# Similarity principle and the electronic Grüneisen parameter

The critical field of a type-I superconductor measures the free-energy difference between its normal and superconducting phases. Its dependence on temperature and pressure therefore contains the volume dependence of the normal-state Sommerfeld constant $\gamma$. This page derives that connection for a critical-field curve of fixed shape, finds the term that must be added when the shape changes with volume, and evaluates both for a model of Pb.

## Conventions

We use SI units, and extensive quantities refer to one mole of atoms. The subscripts $n$ and $s$ label the normal and superconducting phases. The thermodynamic critical field is $H_c(T,P)$, its value at $T=0$ is $H_{c0}(P)$, and the transition temperature in zero field is $T_c(P)$. The symbol $o(T^k)$ stands for a remainder that vanishes faster than $T^k$ as $T\to0$.

The letter $V$ without a subscript is the molar volume of the superconductor at $T=0$ in zero field, and $B=-dP/d\ln V$ is the corresponding bulk modulus. For $B>0$ a function of pressure is equally a function of $V$, and

$$
\frac{d}{dP}=-\frac{1}{B}\,\frac{d}{d\ln V}. \tag{1}
$$

We abbreviate three logarithmic derivatives:

$$
h=\frac{d\ln H_{c0}}{d\ln V},\qquad \tau=\frac{d\ln T_c}{d\ln V},\qquad \Gamma_e=\frac{d\ln\gamma}{d\ln V}. \tag{2}
$$

The last is the electronic Grüneisen parameter. By (1), a quantity that falls under pressure has a positive logarithmic volume derivative.

Dividing the critical field by $H_{c0}$ and the temperature by $T_c$ defines the shape function $f$:

$$
H_c(T,P)=H_{c0}(P)\,f(t,P),\qquad t=\frac{T}{T_c(P)}. \tag{3}
$$

Equation (3) is a definition and assumes nothing about the curve. It implies $f(0,P)=1$ and $f(1,P)=0$ at every pressure. A prime on $f$ means the derivative with respect to $t$ at fixed $P$.

## Premises

**P1. Bulk Meissner state.** The sample is a long cylinder of a type-I superconductor, parallel to a uniform applied field $H$ and under hydrostatic pressure $P$. Surface energies and the penetration layer are omitted. The magnetisation is $-H$ in the superconducting phase and zero in the normal phase, so the molar magnetic moments are $m_s=-V_sH$ and $m_n=0$.

**P2. Equilibrium.** Each phase has a Gibbs energy, defined without the energy of the applied field in empty space, with the differential

$$
dG_i=-S_i\,dT+V_i\,dP-\mu_0m_i\,dH,\qquad i=n,s. \tag{4}
$$

The critical field is the field at which $G_n=G_s$. It is a smooth function of $T$ and $P$ below $T_c$, and it reaches zero at $T_c$ with finite slope and curvature.

**P3. Small magnetic pressure.** We work to lowest order in $p_c/B$, where $p_c=\mu_0H_c^2/2$.

**P4. Entropies at low temperature.** In zero field,

$$
S_n=\gamma(P)\,T+o(T),\qquad S_s=o(T), \tag{5}
$$

and these expansions may be differentiated with respect to $P$. The first defines the molar Sommerfeld constant. The second says that the superconductor has no entropy linear in $T$. A lattice entropy proportional to $T^3$ and a thermally activated electronic entropy both belong to the remainders.

**P5. Similarity principle.** The shape function does not depend on pressure:

$$
H_c(T,P)=H_{c0}(P)\,f\!\left(\frac{T}{T_c(P)}\right). \tag{6}
$$

Under P5 the curves for different pressures coincide once both axes are rescaled. Premises P1 to P4 hold throughout the page, and we say so each time P5 is used.

## Step 1. The critical field as a free-energy difference

Since $m_n=0$, equation (4) makes $G_n$ independent of $H$. For the superconductor, (4) and P1 give, at fixed temperature,

$$
dG_s=V_s\,dP+\mu_0V_sH\,dH=V_s\,d\!\left(P+\tfrac12\mu_0H^2\right).
$$

Thus $G_s$ is constant along any path on which $P+\mu_0H^2/2$ is constant. Following such a path to zero field, we find

$$
G_s(T,P,H)=G_s\!\left(T,\,P+\tfrac12\mu_0H^2,\,0\right).
$$

The field acts on the superconducting phase as an added pressure. At $H=H_c$ this added pressure is $p_c$, and the two Gibbs energies are equal by P2. We expand in $p_c$, using $\partial G_s/\partial P=V_s$ and $\partial V_s/\partial P=-V_s/B_s$, where $B_s$ is the isothermal bulk modulus of the superconductor and equals $B$ at $T=0$:

$$
G_n(T,P)=G_s(T,P,0)+V_s\,p_c\left(1-\frac{p_c}{2B_s}+\dots\right).
$$

By P3 the bracket is replaced by 1. The zero-field difference $\Delta G=G_n-G_s$ is then

$$
\Delta G(T,P)=\tfrac12\mu_0V_s(T,P)\,H_c^2(T,P), \tag{7}
$$

where $V_s$ from here on is the zero-field volume.

The pressure derivative of (7) is the volume difference of the phases. At $T=0$ the right side is proportional to $VH_{c0}^2$, whose logarithmic volume derivative is $1+2h$. With (1),

$$
\frac{V_n-V}{V}=-(1+2h)\,\frac{p_c}{B}\qquad(T=0). \tag{8}
$$

This is of first order in $p_c/B$. To the order kept in P3 we may therefore use the same $V$ for both phases in the derivatives (2), although $\gamma$ is a property of the normal phase.

## Step 2. The Sommerfeld constant from the critical-field curve

By (4), $\partial\Delta G/\partial T=-(S_n-S_s)$ at fixed pressure. Inserting (5) and integrating from $T=0$ gives

$$
\Delta G(T,P)=\tfrac12\mu_0VH_{c0}^2-\tfrac12\gamma T^2+o(T^2).
$$

To turn this into an expansion of $H_c$, we need the temperature dependence of the factor $V_s$ in (7). The Maxwell relation that follows from (4) is

$$
\left(\frac{\partial V_s}{\partial T}\right)_P=-\left(\frac{\partial S_s}{\partial P}\right)_T .
$$

The right side is $o(T)$ by P4, so $V_s=V+o(T^2)$. Thermal expansion of the superconductor thus contributes nothing at order $T^2$. Dividing $\Delta G$ by $\mu_0V_s/2$ gives

$$
H_c^2=H_{c0}^2-\frac{\gamma T^2}{\mu_0V}+o(T^2),
$$

and the square root is

$$
H_c=H_{c0}-\frac{\gamma T^2}{2\mu_0VH_{c0}}+o(T^2). \tag{9}
$$

Comparison with (3) shows that the shape function starts as a parabola,

$$
f(t,P)=1-a(P)\,t^2+o(t^2),\qquad a=\frac{\gamma T_c^2}{2\mu_0VH_{c0}^2}. \tag{10}
$$

Solving for the Sommerfeld constant, we obtain

$$
\gamma=2a\,\mu_0V\,\frac{H_{c0}^2}{T_c^2}. \tag{11}
$$

The pure number $a$ describes the curvature of $f$ at $t=0$. It equals 1 for the parabola $f=1-t^2$, but the derivation has not required $f$ to be parabolic over the whole range, and it has not used P5.

## Step 3. The pressure derivative at fixed temperature

When $P$ changes at fixed $T$, the reduced temperature changes because $T_c$ does:

$$
\left(\frac{\partial t}{\partial P}\right)_T=-\frac{T}{T_c^2}\,\frac{dT_c}{dP}=-t\,\frac{d\ln T_c}{dP}.
$$

The product and chain rules applied to (3) then give

$$
\left(\frac{\partial H_c}{\partial P}\right)_T=f\,\frac{dH_{c0}}{dP}-H_{c0}\,t f'\,\frac{d\ln T_c}{dP}+H_{c0}\left(\frac{\partial f}{\partial P}\right)_t . \tag{12}
$$

The first term comes from rescaling the field axis and the second from rescaling the temperature axis. The third, which we call the shape term, comes from deforming the curve. Under P5 the shape term vanishes, and we have the first result:

$$
\boxed{\left(\frac{\partial H_c}{\partial P}\right)_T=f(t)\,\frac{dH_{c0}}{dP}-H_{c0}\,t f'(t)\,\frac{d\ln T_c}{dP}} \tag{13}
$$

With similarity, the curve at one pressure and the two slopes $dH_{c0}/dP$ and $dT_c/dP$ fix the pressure derivative at all temperatures below $T_c$. Where $f'<0$, the second term has the sign of $dT_c/dP$. A falling $T_c$ moves a sample held at fixed $T$ to larger $t$ and so lowers its critical field.

## Step 4. The electronic Grüneisen parameter

Equation (11) holds at every pressure, so we may take its logarithm and differentiate with respect to $\ln V$. The factor $V$ contributes 1, the factor $H_{c0}^2$ contributes $2h$, and the factor $T_c^{-2}$ contributes $-2\tau$. The remaining factor is $a$:

$$
\Gamma_e=1+2(h-\tau)+\eta,\qquad \eta=\frac{d\ln a}{d\ln V}. \tag{14}
$$

Under P5 the function $f$ is the same at all pressures. Its expansion coefficient $a$ is then a constant and $\eta=0$, which gives the second result:

$$
\boxed{\frac{d\ln\gamma}{d\ln V}=1+2\left(\frac{d\ln H_{c0}}{d\ln V}-\frac{d\ln T_c}{d\ln V}\right)} \tag{15}
$$

The value of $a$ has dropped out, so (15) can be used without knowing the shape. We write $\Gamma_{\rm sim}$ for the right side of (15), whether or not P5 holds. In terms of pressure slopes, (1) gives

$$
\Gamma_{\rm sim}=1-2B\left(\frac{d\ln H_{c0}}{dP}-\frac{d\ln T_c}{dP}\right),\qquad \Gamma_e=\Gamma_{\rm sim}+\eta. \tag{16}
$$

The leading 1 is there because $\gamma$ is molar, whereas $\mu_0H_c^2/2$ is an energy per volume. The Sommerfeld constant per volume, $\gamma/V$, has the logarithmic derivative $\Gamma_e-1$. Under P5, a ratio $H_{c0}/T_c$ that does not change with volume therefore means $\Gamma_e=1$.

Equations (13) and (15) rest on P1 to P5, and equations (12) and (14) on P1 to P4. For (15), similarity is sufficient but is more than is needed: the necessary and sufficient condition is $\eta=0$ at the volume considered.

### Link to thermal expansion

The Maxwell relation for the normal phase, with (5) and (1), gives

$$
\left(\frac{\partial V_n}{\partial T}\right)_P=-T\,\frac{d\gamma}{dP}+o(T)=\frac{\Gamma_e\,\gamma T}{B}+o(T).
$$

The linear expansion coefficient of a cubic crystal is one third of its volume coefficient. Its part proportional to $T$ is therefore

$$
\alpha_e=\frac{\Gamma_e\,\gamma T}{3BV}. \tag{17}
$$

This is Grüneisen's relation between expansion and heat capacity, written for the electronic heat capacity $\gamma T$. An error in $\Gamma_e$ passes in proportion into $\alpha_e$.

## Step 5. How a change of shape shows itself

**The end points do not reveal it.** Since $f(0,P)=1$ and $f(1,P)=0$ at every pressure, $(\partial f/\partial P)_t$ vanishes at $t=0$ and at $t=1$. Equation (13) holds at both ends even when P5 fails. The two slopes that enter $\Gamma_{\rm sim}$ thus carry no test of the premise on which (15) rests.

**The low-temperature pressure derivative reveals a change of $a$.** The coefficient of $T^2$ in (9) is proportional to $\gamma/(VH_{c0})$, whose logarithmic volume derivative is $\Gamma_e-1-h$. By (10), the whole $T^2$ term equals $-aH_{c0}t^2$. Differentiating (9) at fixed $T$ and using (1), we get

$$
-\frac{B}{H_{c0}}\left(\frac{\partial H_c}{\partial P}\right)_T=h-a\,(\Gamma_e-1-h)\,t^2+o(t^2). \tag{18}
$$

Plotted against $t^2$, the left side has the intercept $h$, and its initial slope gives $\Gamma_e$ without P5. By (14) the bracket equals $h-2\tau+\eta$, so a comparison with $h-2\tau$ isolates $\eta$.

**The reduced heat-capacity jump reveals a change of $f'(1)^2/a$.** Here, and in the model below, we add one premise.

**P6.** The factor $V_s(T,P)$ in (7) is replaced by $V(P)$ over the whole range $0\le T\le T_c$.

From (4), the zero-field heat capacities at constant pressure obey $C_s-C_n=T\,\partial^2\Delta G/\partial T^2$. With (7) and P6 this becomes

$$
C_s-C_n=\mu_0VT\left[\left(\frac{\partial H_c}{\partial T}\right)^2+H_c\,\frac{\partial^2H_c}{\partial T^2}\right].
$$

At $T_c$ the second term vanishes, and $\partial H_c/\partial T=H_{c0}f'(1)/T_c$. Dividing the jump $\Delta C$ by $\gamma T_c$ from (11) gives

$$
\frac{\Delta C}{\gamma T_c}=\frac{f'(1)^2}{2a}. \tag{19}
$$

The right side is a property of the shape alone. If the reduced jump changes with pressure, P5 is violated.

## Step 6. A model whose shape follows the coupling strength

Thermodynamics leaves $\eta$ undetermined, so we need a model to calculate it. We assume that the lattice entropy is the same in both phases and that the electronic entropies below $T_c$ are

$$
S_n^{\rm el}=\gamma T,\qquad S_s^{\rm el}=\gamma T\,e^{\,b(1-1/t)},\qquad b=\frac{\Delta}{k_BT_c}. \tag{20}
$$

The superconducting entropy is activated with an energy $\Delta>0$, so P4 is satisfied. The two entropies meet at $t=1$, so there is no latent heat in zero field. The gap ratio $b$ is the model's measure of coupling strength. Differentiating (20) at $T_c$ gives $\Delta C/(\gamma T_c)=b$, so by (19) a change of $b$ is a change of shape.

### The shape function

Because $\Delta G$ vanishes at $T_c$, it equals the integral of $S_n-S_s$ from $T$ to $T_c$:

$$
\Delta G=\gamma T_c^2\,J(t,b),\qquad J(t,b)=\int_t^1u\left[1-e^{\,b(1-1/u)}\right]du .
$$

We use the exponential integrals $E_k(z)=\int_1^\infty y^{-k}e^{-zy}\,dy$. Differentiation under the integral gives $dE_k/dz=-E_{k-1}$, and integration by parts gives $kE_{k+1}=e^{-z}-zE_k$. The substitution $u=t/y$ shows that

$$
\int_0^t u^{k-2}e^{-b/u}\,du=t^{k-1}E_k(b/t).
$$

Taking $k=3$, we find

$$
J(t,b)=\frac{1-t^2}{2}-e^b\left[E_3(b)-t^2E_3(b/t)\right]. \tag{21}
$$

At $t=0$ the recurrence reduces this to

$$
J_0(b)=\tfrac12-e^bE_3(b)=\tfrac12\,b\,e^bE_2(b).
$$

By (7) and P6, $H_c^2$ is proportional to $\Delta G$ at fixed pressure, so

$$
f=\sqrt{\frac{J(t,b)}{J_0(b)}},\qquad t f'=-\frac{t^2\left[1-e^{\,b(1-1/t)}\right]}{2fJ_0}. \tag{22}
$$

For small $t$ we have $J=J_0-t^2/2$ up to an exponentially small term. Hence $f=1-t^2/(4J_0)+o(t^2)$, and

$$
a=\frac{1}{4J_0}=\frac{1}{2b\,e^bE_2(b)}. \tag{23}
$$

At the other end, (19) gives $f'(1)=-\sqrt{2ab}$.

### Sensitivity of the shape to the coupling

Differentiating $J$ under the integral sign gives

$$
K(t,b)=\frac{\partial J}{\partial b}=\int_t^1(1-u)\,e^{\,b(1-1/u)}\,du,
$$

which the same substitution, with $k=2$ and $k=3$, turns into

$$
K=e^b\left[E_2(b)-tE_2(b/t)-E_3(b)+t^2E_3(b/t)\right].
$$

Its value at $t=0$ is $K_0=e^b[E_2(b)-E_3(b)]$. The logarithmic derivative of (22) then yields

$$
\left(\frac{\partial f}{\partial b}\right)_t=\frac f2\left(\frac KJ-\frac{K_0}{J_0}\right), \tag{24}
$$

and that of (23) yields

$$
\kappa\equiv-\frac{d\ln a}{d\ln b}=\frac{bK_0}{J_0}=1+b-b\,\frac{E_1(b)}{E_2(b)}. \tag{25}
$$

The integrands of $J_0$ and $K_0$ are positive for $0<u<1$, so $\kappa>0$. In this model stronger coupling means a smaller $a$.

### Volume dependence of the coupling

We assume that the gap ratio grows with the ratio of $T_c$ to the Debye temperature $\Theta$ according to

$$
b=b_w\left[1+c\left(\frac{T_c}{\Theta}\right)^2\right], \tag{26}
$$

with positive constants $b_w$ and $c$. The model's weak-coupling limit is $T_c/\Theta\to0$, where $b$ takes the fixed value $b_w$ and P5 is recovered.

Let $\Gamma_{\rm ph}=-d\ln\Theta/d\ln V$ be the lattice Grüneisen parameter. The excess $b-b_w$ is proportional to $(T_c/\Theta)^2$, whose logarithmic volume derivative is $2(\tau+\Gamma_{\rm ph})$. Therefore

$$
\frac{d\ln b}{d\ln V}=2\left(1-\frac{b_w}{b}\right)(\tau+\Gamma_{\rm ph}),\qquad \eta=-\kappa\,\frac{d\ln b}{d\ln V}. \tag{27}
$$

If compression lowers $T_c/\Theta$, then $\tau+\Gamma_{\rm ph}>0$ and $\eta<0$, so $\Gamma_{\rm sim}$ overestimates $\Gamma_e$. The shape term in (12) follows from the chain rule and (1):

$$
H_{c0}\left(\frac{\partial f}{\partial P}\right)_t=-\frac{H_{c0}}{B}\,b\left(\frac{\partial f}{\partial b}\right)_t\frac{d\ln b}{d\ln V}. \tag{28}
$$

To fix $\Gamma_{\rm ph}$ we treat the lattice as a quasi-harmonic Debye solid and attribute the room-temperature expansion to it. Its entropy is a function of $T/\Theta(V)$, so $(\partial S/\partial V)_T=\Gamma_{\rm ph}C_V/V$. A Maxwell relation equates this to $(\partial P/\partial T)_V=3\alpha_LB$, where $\alpha_L$ is the linear expansion coefficient. With the Debye heat capacity and the gas constant $R$,

$$
\Gamma_{\rm ph}=\frac{3\alpha_LBV}{C_V},\qquad C_V=9R\left(\frac T\Theta\right)^3\int_0^{\Theta/T}\frac{x^4\,dx}{4\sinh^2(x/2)}. \tag{29}
$$

The model uses the same $B$, $V$, $\Theta$ and $\Gamma_{\rm ph}$ at room temperature and at low temperature.

## Numerical illustration: a model of Pb

### Inputs

The lattice data are compiled values for fcc Pb:

- elastic constants $C_{11}$ = 49.66 GPa and $C_{12}$ = 42.31 GPa at room temperature (Blaschke), which the model treats as isothermal;
- Debye temperature $\Theta$ = 105 K (Wikipedia);
- linear expansion coefficient $\alpha_L$ = 28.9 ppm/K at 293 K (Kaye and Laby Online, NPL).

The remaining parameters are assumed, so the results belong to the model and are not measured properties of Pb. All refer to zero pressure.

| Assumed parameter | Value |
|---|---|
| $V$ | 18 cm³/mol |
| $T_c$ | 7 K |
| $\mu_0H_{c0}$ | 80 mT |
| $dT_c/dP$ | −0.35 K/GPa |
| $\mu_0\,dH_{c0}/dP$ | −6 mT/GPa |
| $b_w$ | 1.5 |
| $c$ | 150 |

### The similarity estimate

For a cubic crystal $B=(C_{11}+2C_{12})/3$, which here is 44.76 GPa. At $T=0$ the expansion parameter of P3 is $p_c/B$ = 5.7 × 10⁻⁸, and the relative volume difference (8) has the magnitude 4.4 × 10⁻⁷.

Equation (1) converts the two pressure slopes to $h$ = 3.36 and $\tau$ = 2.24. Equation (16) then gives $\Gamma_{\rm sim}$ = 3.24.

### The correction for the change of shape

Equation (26) gives $b$ = 2.50, so that $a$ = 0.829 by (23) and $\kappa$ = 0.354 by (25). The Sommerfeld constant (11) is $\gamma$ = 3.10 mJ/(mol K²).

At 293 K, equation (29) gives $C_V$ = 24.8 J/(mol K) and $\Gamma_{\rm ph}$ = 2.82. From (27) we obtain $d\ln b/d\ln V$ = 4.05 and $\eta$ = -1.43. Compression weakens the coupling and raises $a$.

The table lists $\mu_0(\partial H_c/\partial P)_T$ in mT/GPa. The similarity part is (13), evaluated with the zero-pressure shape (22). The shape term is (28), and their sum is (12).

| $t$ | $f$ | Similarity part | Shape term | Sum |
|---|---|---|---|---|
| 0 | 1 | -6.00 | 0 | -6.00 |
| 1/4 | 0.947 | -6.12 | -0.14 | -6.26 |
| 1/2 | 0.771 | -6.60 | -0.54 | -7.14 |
| 3/4 | 0.452 | -7.38 | -0.69 | -8.07 |
| 1 | 0 | -8.14 | 0 | -8.14 |

At each tabulated temperature the shape term is less than one eighth of the sum. The Grüneisen parameter, however, is set by the $t^2$ coefficient in (18), which is proportional to $h-2\tau+\eta$. Here $h-2\tau$ = -1.12, so $\eta$ supplies more than half of that coefficient.

Step 5 obtains $\Gamma_e$ from the left side of (18) as a function of $t^2$, which is plotted here for the model of Pb at zero pressure, with and without the shape term. The two curves meet at $t=0$ and $t=1$, so the end points do not reveal the change of shape. Their initial tangents do: the slope is 2.11 with the shape term and 0.93 for the similarity part alone, and the difference is $-a\eta$.

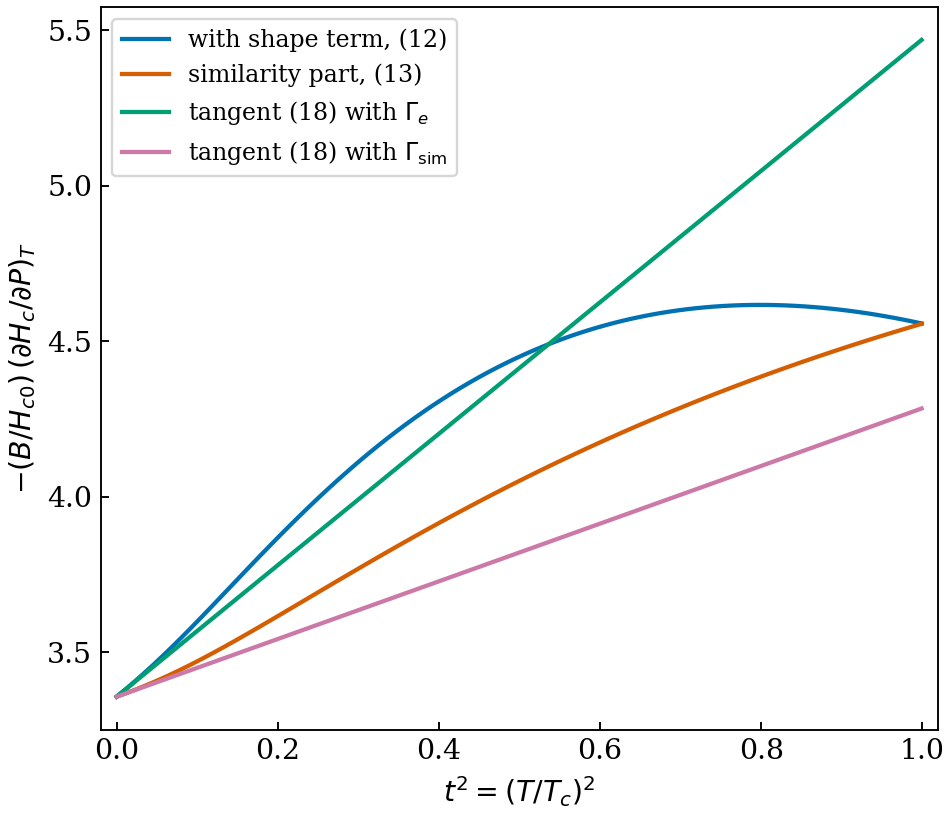

By (14), the electronic Grüneisen parameter of the model is $\Gamma_e=\Gamma_{\rm sim}+\eta$ = 1.81, and (17) gives the normal-state electronic expansion $\alpha_e/T$ = 2.3 × 10⁻⁹ K⁻². Applying the similarity formula (15) to the same two pressure slopes would overestimate both by a factor of 1.79.